\section*{The Green's-function invariant and the topological Hamiltonian}

Consider fermions on a two-dimensional lattice at zero temperature, with lattice translation symmetry, $\hbar=1$, and energies measured from the chemical potential. The momentum coordinates are $k_j=\mathbf k\cdot\mathbf a_j$, where the primitive vectors $\mathbf a_1,\mathbf a_2$ form a right-handed pair. All matrices act on the orbitals of one cell and have period $2\pi$ in $k_1$ and $k_2$. At complex frequency $z$, the Green's function $G$, the smooth Bloch Hamiltonian $H_0$ and the self-energy $\Sigma$ are related by
\begin{equation}
K(z,k)\equiv G^{-1}(z,k)=z-H_0(k)-\Sigma(z,k).
\end{equation}
We use three premises.
\begin{enumerate}
\item[(i)] $G$ has the Lehmann representation
\begin{equation}\label{lehmann}
G(z,k)=\int d\varepsilon\,\frac{\mathcal A(\varepsilon,k)}{z-\varepsilon},\qquad \int d\varepsilon\,\mathcal A(\varepsilon,k)=1,
\end{equation}
with a positive semidefinite spectral matrix $\mathcal A$.
\item[(ii)] $G$ is nonsingular at zero frequency: for every $k$, $\mathcal A$ vanishes in an interval around $\varepsilon=0$, and $\det G(0,k)\neq0$.
\item[(iii)] Wherever (ii) holds, $\Sigma(i\omega,k)$ is smooth in the real frequency $\omega$, in $k$ and in any parameter that is varied. It stays bounded, together with its first derivatives, as $|\omega|\to\infty$.
\end{enumerate}
On the axis $z=i\omega$ put $L_\mu=G\,\partial_\mu G^{-1}$, with $\mu\in\{\omega, 1, 2\}$, and define
\begin{equation}\label{n3}
N_3=\frac{1}{3!\,(2\pi)^2}\int_{-\infty}^{\infty}d\omega\int d^2k\;\rho,\qquad
\rho=\epsilon^{\mu\nu\kappa}\,\mathrm{tr}(L_\mu L_\nu L_\kappa).
\end{equation}
Repeated indices are summed, $\epsilon^{\omega\,1\,2}=+1$, and $d^2k=dk_1dk_2$ covers the Brillouin zone. Cyclicity of the trace gives $\rho=3\,\mathrm{tr}(L_\omega[L_1,L_2])$.

\subsection*{Problem 1. Smooth deformations}

Let $K(\omega,k)$ be smooth and invertible, with $K-i\omega$ and its first derivatives bounded at large $|\omega|$. Show that a deformation within this class leaves $N_3$ unchanged.

\paragraph{Solution.} For a variation $\delta K$, write $X=G\,\delta K$. From $\delta G=-G\,\delta K\,G$ we find
\begin{equation}
\delta L_\mu=\partial_\mu X+[L_\mu,X].
\end{equation}
The three factors in $\rho$ contribute equally, so $\delta\rho=3\epsilon^{\mu\nu\kappa}\mathrm{tr}(\delta L_\mu L_\nu L_\kappa)$. The commutator drops out, because a cyclic permutation of three indices is even.

\emph{Pause and predict: what form would make the remaining term vanish on integration?}

A total derivative would. Since $\epsilon^{\mu\nu\kappa}\partial_\mu L_\nu=-\epsilon^{\mu\nu\kappa}L_\mu L_\nu$, the two terms of $\epsilon^{\mu\nu\kappa}\partial_\mu(L_\nu L_\kappa)$ cancel, and
\begin{equation}
\delta\rho=3\,\partial_\mu\!\left[\epsilon^{\mu\nu\kappa}\,\mathrm{tr}(XL_\nu L_\kappa)\right].
\end{equation}
The momentum derivatives integrate to zero by periodicity. At large $|\omega|$, each of $X$ and $L_\mu$ is $O(1/\omega)$. The integral \eqref{n3} therefore converges, and the frequency boundary term vanishes as $|\omega|^{-3}$. Hence $\delta N_3=0$.

\subsection*{Problem 2. A static Hamiltonian}

Evaluate $N_3$ for $K=i\omega-h(k)$, where $h$ is smooth, Hermitian and has no zero eigenvalue. Let $P(k)$ project onto its negative-energy eigenstates.

\paragraph{Solution.} \emph{Pause and predict: can the result depend on the magnitudes of the eigenvalues?}

Put $Q=1-2P$. Along the path $(1-\lambda)h+\lambda Q$, $0\le\lambda\le1$, each eigenvalue moves to $\pm1$ without changing sign. By Problem 1 we may replace $h$ by $Q$, so the magnitudes drop out. Using $Q^2=1$,
\begin{equation}
G=-\frac{i\omega+Q}{1+\omega^2},\qquad L_\omega=iG,\qquad L_j=-G\,\partial_jQ .
\end{equation}
Differentiating $Q^2=1$ shows that $\partial_jQ$ anticommutes with $Q$. Moving it through $G$ gives $[L_1,L_2]=-[\partial_1Q,\partial_2Q]/(1+\omega^2)$. A commutator is traceless, so
\begin{equation}
\rho=\frac{3i\,\mathrm{tr}(Q[\partial_1Q,\partial_2Q])}{(1+\omega^2)^2}=3!\left(\frac{2}{1+\omega^2}\right)^2F,
\qquad F\equiv-i\,\mathrm{tr}(P[\partial_1P,\partial_2P]).
\end{equation}
The integral of $(1+\omega^2)^{-2}$ over all $\omega$ is $\pi/2$. Therefore
\begin{equation}\label{chern}
N_3=\frac{1}{2\pi}\int d^2k\,F\equiv C[h],
\end{equation}
which defines the Chern number of the negative-energy states of $h$.

\subsection*{Problem 3. Why an integer?}

Show that $C[h]$ is an integer, and find a counting rule for $h=\mathbf d(k)\cdot\boldsymbol\sigma$, where $\boldsymbol\sigma$ denotes the Pauli matrices and $\mathbf d\neq0$.

\paragraph{Solution.} Insert $P=\sum_\alpha|u_\alpha\rangle\langle u_\alpha|$, with orthonormal $u_\alpha$, into $F$. This gives
\begin{equation}
F=\partial_1\mathcal B_2-\partial_2\mathcal B_1,\qquad \mathcal B_j=-i\sum_\alpha\langle u_\alpha|\partial_ju_\alpha\rangle ,
\end{equation}
and fixes our sign convention for the Berry connection $\mathcal B_j$. Cut the zone open into the cylinder $0\le k_2\le2\pi$. A complex vector bundle over a cylinder is trivial, so the $u_\alpha$ can be chosen smooth there and periodic in $k_1$.

\emph{Pause and predict: how are the bases on the two edges related?}

They span the same space, so $u_\alpha(k_1,2\pi)=\sum_\beta u_\beta(k_1,0)W_{\beta\alpha}(k_1)$ with a unitary periodic matrix $W$. The edge values of $\mathcal B_1$ then differ by $-i\,\partial_1\ln\det W$, and Stokes' theorem gives
\begin{equation}
C=\frac{i}{2\pi}\int_0^{2\pi}dk_1\,\partial_1\ln\det W .
\end{equation}
This is minus the winding number of the phase of $\det W$, an integer.

For two bands, $P=(1-\hat{\mathbf d}\cdot\boldsymbol\sigma)/2$ with $\hat{\mathbf d}=\mathbf d/|\mathbf d|$, and the Pauli algebra yields
\begin{equation}
F=-\tfrac{1}{2}\,\hat{\mathbf d}\cdot(\partial_1\hat{\mathbf d}\times\partial_2\hat{\mathbf d}).
\end{equation}
Thus $C$ is minus the degree of the map $\hat{\mathbf d}$ from the zone to the unit sphere. The degree counts the preimages of the north pole with their orientations:
\begin{equation}\label{count}
C=-\sum_{d_x=d_y=0,\;d_z>0}\mathrm{sgn}\,J,\qquad
J=\partial_1d_x\,\partial_2d_y-\partial_2d_x\,\partial_1d_y ,
\end{equation}
provided $J\neq0$ at these points.

\subsection*{Problem 4. Where can $G$ be singular?}

For a matrix $Y$ define $\mathrm{Im}\,Y=(Y-Y^\dagger)/2i$. Use premise (i) to show that $G(i\omega,k)$ is finite and invertible for $\omega\neq0$. Then examine $\omega=0$.

\paragraph{Solution.} For $\omega\neq0$ the denominator in \eqref{lehmann} has modulus at least $|\omega|$, so $G$ is finite. Moreover,
\begin{equation}
\mathrm{Im}\,G(i\omega,k)=-\omega\int d\varepsilon\,\frac{\mathcal A(\varepsilon,k)}{\omega^2+\varepsilon^2}.
\end{equation}

\emph{Pause and predict: can this matrix have a zero expectation value?}

For a vector $v\neq0$, the function $v^\dagger\mathcal Av$ is nonnegative and has total weight $|v|^2$. The integral is therefore positive definite, and the answer is no. A matrix $Y$ with definite imaginary part is invertible, because $Yv=0$ would imply $v^\dagger(\mathrm{Im}\,Y)v=0$. So $K$ exists, and
\begin{equation}\label{sign}
\mathrm{Im}\,K=-K\,(\mathrm{Im}\,G)\,K^\dagger
\end{equation}
is positive definite for $\omega>0$ and negative definite for $\omega<0$.

At $\omega=0$, premise (ii) makes $G(0,k)=-\int d\varepsilon\,\mathcal A/\varepsilon$ finite, Hermitian and invertible. The \emph{topological Hamiltonian}
\begin{equation}\label{htop}
h_{\rm top}(k)=-G^{-1}(0,k)=H_0(k)+\Sigma(0,k)
\end{equation}
is then a Hermitian matrix without a zero eigenvalue.

\subsection*{Problem 5. Removing the frequency dependence}

Under premises (i)--(iii), express $N_3$ of the interacting system through $h_{\rm top}$.

\paragraph{Solution.} Join $K$ to the static problem by a straight line:
\begin{equation}
K_\lambda=(1-\lambda)\,K(i\omega,k)+\lambda\,[\,i\omega-h_{\rm top}(k)\,],\qquad 0\le\lambda\le1 .
\end{equation}

\emph{Pause and predict: a mixture of two invertible matrices can be singular. What prevents that here?}

For $\omega\neq0$, we have $\mathrm{Im}\,K_\lambda=(1-\lambda)\,\mathrm{Im}\,K+\lambda\omega$. By \eqref{sign} this is a convex combination of two definite matrices of the same sign, so $K_\lambda$ is invertible. For $\omega=0$, both ends of the line coincide, and $K_\lambda=-h_{\rm top}$ is invertible too. Premise (iii) supplies the bounds at large frequency. Problem 1 now shows that $N_3$ is independent of $\lambda$, and \eqref{chern} evaluates it at $\lambda=1$:
\begin{equation}\label{main}
\boxed{\,N_3=C[h_{\rm top}]\in\mathbb Z\,}
\end{equation}
The invariant is the Chern number of the negative-energy eigenstates of $h_{\rm top}$, which are the eigenvectors of $G(0,k)$ with positive eigenvalues. Two Green's functions that satisfy the premises and agree at zero frequency have the same $N_3$.

\subsection*{Problem 6. How can $N_3$ change?}

Vary a parameter while keeping (i) and (iii). Find what must happen for $N_3$ to change. Then examine the model $H_0=0$, $\Sigma=V^2[z+h(k)]^{-1}$, with $V>0$ and a smooth Hermitian $h$ whose Chern number changes.

\paragraph{Solution.} By Problem 1 and Problem 4, $N_3$ is constant as long as (ii) holds. That premise can fail in two ways. Spectral weight can reach $\varepsilon=0$, as a pole of $G$ or the edge of a continuum of poles. Alternatively, an eigenvalue of $G(0,k)$ can vanish, which is a zero of $G$. Along such a family, \emph{$N_3$ changes only when a pole or a zero of $G$ reaches zero frequency}. By \eqref{htop}, an eigenvalue of $h_{\rm top}$ vanishes where one of $G(0,k)$ diverges, and diverges where one of $G(0,k)$ vanishes.

\emph{Pause and predict: can $N_3$ change while the single-particle gap stays open?}

In the model, each eigenvalue $e$ of $h$ gives an eigenvalue of $G$,
\begin{equation}
g(z)=\frac{z+e}{z^2+ez-V^2},\qquad z_\pm=-\frac{e}{2}\pm\sqrt{(e/2)^2+V^2},
\end{equation}
with poles at $z_\pm$. Since $z_+z_-=-V^2$, the poles lie on opposite sides of zero for every $e$. Their residues $\mp z_\mp/(z_+-z_-)$ are positive and sum to one, so (i) holds. The matrix $h_{\rm top}=V^2h^{-1}$ has the same negative-energy eigenspace as $h$, and therefore $N_3=C[h]$. When $C[h]$ changes, some $e$ passes through zero. At that moment the corresponding poles sit at $\pm V$, while the zero at $z=-e$ crosses zero frequency. The invariant thus changes with the gap open.

How does the zero get from one side of the gap to the other? The plot follows the poles $z_\pm$ and the zero $z=-e$ of $g(z)$ as $e$ varies at fixed $V$, with all energies in units of $V$. The zero stays between the poles, moving from near $z_+$ at large negative $e$ to near $z_-$ at large positive $e$; it crosses zero frequency at $e=0$, while neither pole ever does.

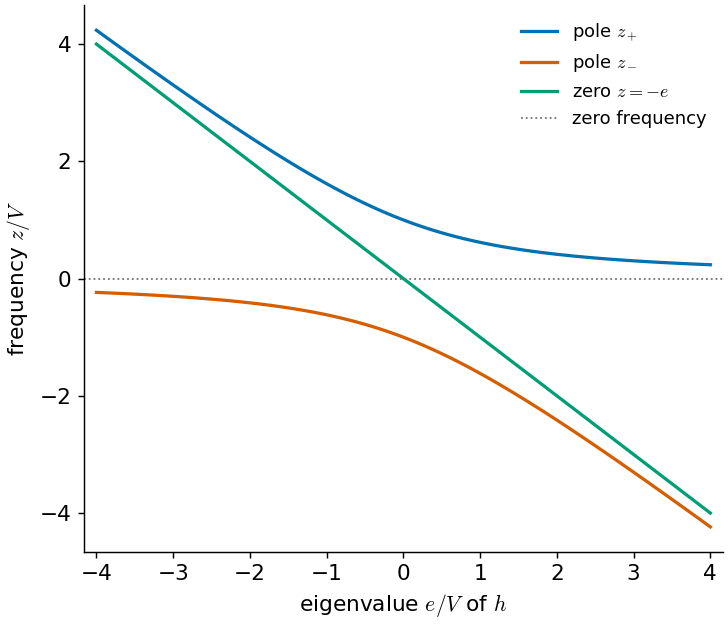

\subsection*{Problem 7. The Haldane model}

Take a honeycomb lattice whose primitive vectors enclose the angle $2\pi/3$. It has nearest-neighbour hopping $t>0$, imaginary second-neighbour hopping of magnitude $t_2>0$, and potentials $+M$ and $-M$ on sublattices $A$ and $B$. For one spin direction, $H_0=\mathbf d\cdot\boldsymbol\sigma$ in the basis $(A,B)$, with
\begin{equation}\label{haldane}
\begin{aligned}
d_x+id_y&=t\,(1+e^{ik_1}+e^{-ik_2}),\\
d_z&=M+2t_2\,[\sin k_1+\sin k_2-\sin(k_1+k_2)].
\end{aligned}
\end{equation}
Find $C[H_0]$.

\paragraph{Solution.} Three unit complex numbers sum to zero when they point to the corners of an equilateral triangle. Hence $d_x=d_y=0$ at the two Dirac points $k_\pm=\pm(2\pi/3,\,2\pi/3)$. There
\begin{equation}
d_z(k_\pm)=M\pm m_c,\qquad m_c=3\sqrt3\,t_2 .
\end{equation}
Differentiating \eqref{haldane} gives $J=t^2\sin(k_1+k_2)$, so $J(k_\pm)=\mp\sqrt3\,t^2/2$.

\emph{Pause and predict: what does the counting rule give when both points map to the north pole?}

Their orientations are opposite, so they cancel; this is the case $M>m_c$. For $M<-m_c$ neither point contributes. For $|M|<m_c$ the point $k_+$ contributes alone. With the unit step function $\theta$, rule \eqref{count} gives
\begin{equation}\label{chaldane}
C[H_0]=\theta(m_c-|M|),\qquad |M|\neq m_c .
\end{equation}

\subsection*{Problem 8. The Haldane--Hubbard model in DMFT}

Give both spins $s=\uparrow,\downarrow$ the Hamiltonian \eqref{haldane}, and add $U(n_\uparrow-\frac{1}{2})(n_\downarrow-\frac{1}{2})$ on every site, with $U>0$. Dynamical mean-field theory (DMFT) takes the self-energy to be local:
\begin{equation}
\Sigma_s(z)=\mathrm{diag}\big(\Sigma_{As}(z),\,\Sigma_{Bs}(z)\big).
\end{equation}
Each entry is the self-energy of an Anderson impurity whose Green's function equals the zone average of the corresponding diagonal element of $G$. Consider half-filled solutions that are diagonal in spin, satisfy (i)--(iii), and preserve the particle--hole transformation $c_{ks}\to\sigma_yc^\dagger_{ks}$ of the two-component annihilation operator. Find $N_3$, and decide whether poles or zeros change it.

\paragraph{Solution.} The transformation leaves the hopping and potential terms invariant because $\sigma_yH_0^T\sigma_y=-H_0$. It also preserves the interaction, since it exchanges the sublattices, inverts the lattice and reverses each factor $n_s-\frac{1}{2}$. A symmetric solution obeys $G_s(z,k)=-\sigma_yG_s^T(-z,k)\sigma_y$, and hence $\Sigma_{Bs}(z)=-\Sigma_{As}(-z)$.

\emph{Pause and predict: which parameter of the Haldane model can $\Sigma_s(0)$ modify?}

At zero frequency, $\Sigma_s(0)=\Sigma_{As}(0)\,\sigma_z$. So $h_{\rm top}$ is again a Haldane Hamiltonian for each spin, with $M$ replaced by
\begin{equation}\label{mass}
m_s=M+\Sigma_{As}(0).
\end{equation}
The trace in \eqref{n3} adds the spin blocks. Equations \eqref{main} and \eqref{chaldane} then give
\begin{equation}\label{dmft}
N_3=\theta(m_c-|m_\uparrow|)+\theta(m_c-|m_\downarrow|).
\end{equation}
A spin-symmetric solution has $N_3=0$ or $2$, and $N_3=1$ requires broken spin symmetry.

At the Dirac points, $G_s(0,k_\pm)=-\sigma_z/(m_s\pm m_c)$, which diverges at $|m_s|=m_c$: a pole reaches zero frequency. To locate zeros, let $E(k)=|\mathbf d(k)|$, evaluated with $M\to m_s$. Then $\det G_s(0,k)=-1/E^2$, so a zero requires $|m_s|\to\infty$ and occurs at all $k$ together. On both sides of such a divergence $|m_s|>m_c$, and this spin contributes nothing to \eqref{dmft}. If $m_s$ varies continuously apart from these divergences, $N_3$ therefore changes only through poles at the Dirac points.

Isolated sites, $t=t_2=0$, show a zero that crosses without changing $N_3$. For $|M|<U/2$ each site is singly occupied. Averaging over its two spin states gives $G_A$ poles of weight $\frac{1}{2}$ at $M\pm U/2$, so
\begin{equation}
G_A(z)=\frac{z-M}{(z-M)^2-U^2/4},\qquad \Sigma_A(z)=\frac{U^2}{4(z-M)} .
\end{equation}
The zero at $z=M$ crosses at $M=0$, where $m_s=M-(U/2)^2/M$ diverges. On both sides $G$ is independent of $k$, so $N_3=0$.

\subsection*{Problem 9. The phase boundary at weak coupling}

Assume a spin-symmetric DMFT solution, $m_s=m$, that can be expanded in $U$. Find the boundary of the $N_3=2$ phase through order $U^2$. For the assumed model parameters $t_2=0.2\,t$ and $M=1.3\,t$, find the interaction at which $N_3$ changes in this approximation.

\paragraph{Solution.} Write $G^{-1}=z-h_{\rm top}-[\Sigma(z)-\Sigma(0)]$. The first-order self-energy is static, so the bracket is $O(U^2)$. Using $(z-h_{\rm top})^{-1}$ as the propagator in the impurity diagrams therefore changes $\Sigma$ at order $U^3$. This propagator has poles at $\pm E$, whose weights on sublattice $A$ are
\begin{equation}
w_\pm(k)=\tfrac{1}{2}\left(1\pm d_z/E\right),
\end{equation}
with $d_z$ and $E$ evaluated at $M\to m$. Let $\langle\cdots\rangle$ denote the zone average. The occupation per spin of an $A$ site is $\langle w_-\rangle$, so the Hartree term is
\begin{equation}
\Sigma_A^{(1)}=U\left(\langle w_-\rangle-\tfrac{1}{2}\right)=-\tfrac{1}{2}U\eta(m),\qquad \eta(m)=\langle d_z/E\rangle .
\end{equation}
The second-order diagram contains three local propagators. They describe two particles and a hole, or two holes and a particle:
\begin{equation}
\Sigma_A^{(2)}(z)=U^2\left\langle\frac{w_+w_+'w_-''}{z-E-E'-E''}+\frac{w_-w_-'w_+''}{z+E+E'+E''}\right\rangle .
\end{equation}
The primes mark three momenta that are averaged independently. For $|m|\neq m_c$ this term is regular around $z=0$ and $h_{\rm top}$ is invertible, so (ii) holds.

\emph{Pause and predict: how can the three averages be separated at $z=0$?}

Use $1/x=\int_0^\infty e^{-x\tau}d\tau$ for $x>0$. With $p(\tau)=\langle w_+e^{-E\tau}\rangle$ and $q(\tau)=\langle w_-e^{-E\tau}\rangle$,
\begin{equation}
\Sigma_A^{(2)}(0)=-U^2b(m),\qquad b(m)=\int_0^\infty d\tau\;p\,q\,(p-q).
\end{equation}
Equation \eqref{mass} becomes $M=m+U\eta(m)/2+U^2b(m)$ through second order. Reversing both $m$ and $k$ reverses $d_z$ and preserves $E$, so $\eta$ and $b$ are odd in $m$. Both remain finite at $m=m_c$, because $|d_z|\le E$ and $1/E$ is integrable at a Dirac point. Order by order, the condition $|m|<m_c$ for $N_3=2$ thus becomes $|M|<M_c$, where
\begin{equation}\label{boundary}
M_c(U)=m_c+\tfrac{1}{2}\eta_cU+b_cU^2,\qquad \eta_c=\eta(m_c),\quad b_c=b(m_c).
\end{equation}

For the assumed $t_2$ we have $m_c=1.04\,t$. We evaluate the zone averages on the mesh $(k_1,k_2)=(2\pi j/N_k)(1,\,9)$, $j=0,\dots,N_k-1$, with $N_k=91$, and obtain
\begin{equation}
\eta_c=0.52,\qquad b_c=0.017/t .
\end{equation}

\emph{Pause and predict: the assumed $M$ exceeds $m_c$, so $N_3=0$ at $U=0$. Does repulsion move the model toward the transition or away from it?}

Both coefficients are positive, so $M_c$ grows with $U$ and the boundary approaches the chosen $M$. Setting $M_c=M$ in \eqref{boundary} gives
\begin{equation}
U_c=\frac{\sqrt{\eta_c^2/4+4b_c(M-m_c)}-\eta_c/2}{2b_c}=0.95\,t .
\end{equation}
The Hartree term alone gives the larger value $2(M-m_c)/\eta_c=1.0\,t$. In second-order DMFT for this model, $m$ falls through $m_c$ at $U_c$, and poles of $G$ cross zero frequency at $k_-$ for both spins. The Chern number of $h_{\rm top}$, and with it $N_3$, changes there from $0$ to $2$, while that of $H_0$ remains zero.